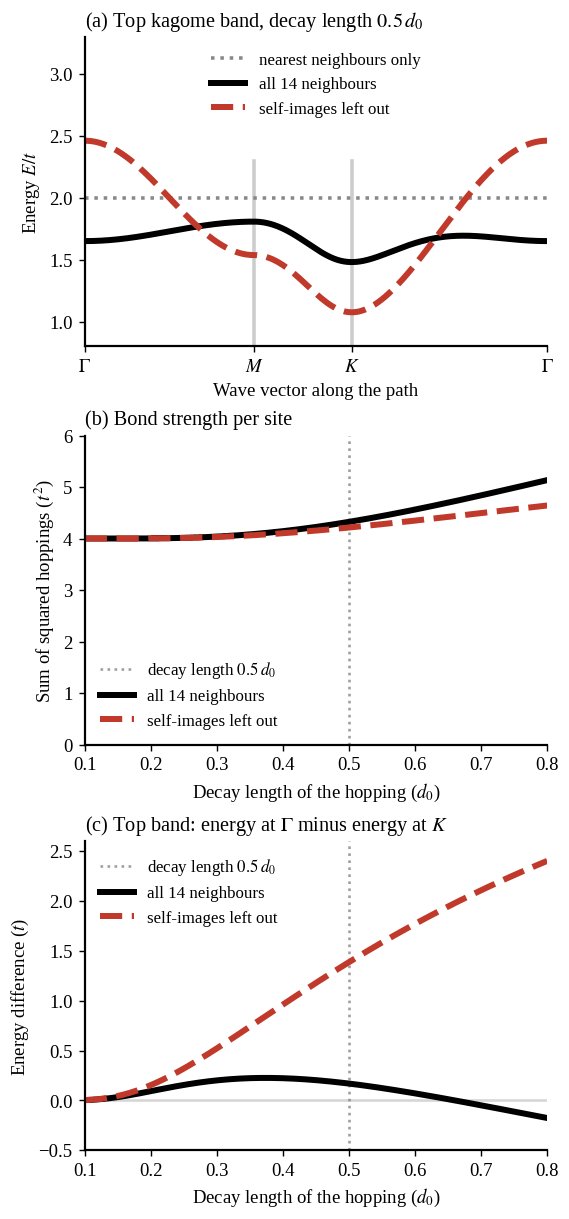

These are tight-binding bands of a model kagome lattice. Hopping has strength $t$ between nearest neighbours, $d_0$ apart, decays exponentially with distance and is set to zero beyond $2d_0$. The red curves omit each site's six hops to its own periodic images, at $2d_0$.

1. **Start with the total weight.** In (b), follow the dotted line at $0.5\,d_0$. Black and red differ by about $0.1\,t^2$ out of more than $4\,t^2$: a loss of 2–3%.

2. **Measure the same omission in energy.** In (a), read the vertical gap between red and black at $\Gamma$, then at $K$. Black lies below red at one point and above it at the other, so the gaps add in the energy difference between $\Gamma$ and $K$. Their sum is about $1.2\,t$, the separation of the curves on the dotted line in (c).

3. **Explain the mismatch.** Each omitted hop is $0.135\,t$. Panel (b) squares it: $6\times0.135^2\approx0.11$. Band energies add hops with their phases, giving $(6+3)\times0.135\approx1.2$.

4. **Set the range.** In (c), the omission costs less than $0.1\,t$ up to a decay length of $0.2\,d_0$: small beside $t$, but not beside the $\Gamma$–$K$ difference itself. At $0.2\,d_0$ black gives about $0.09\,t$, red $0.15\,t$. At $0.5\,d_0$ red is about eight times black.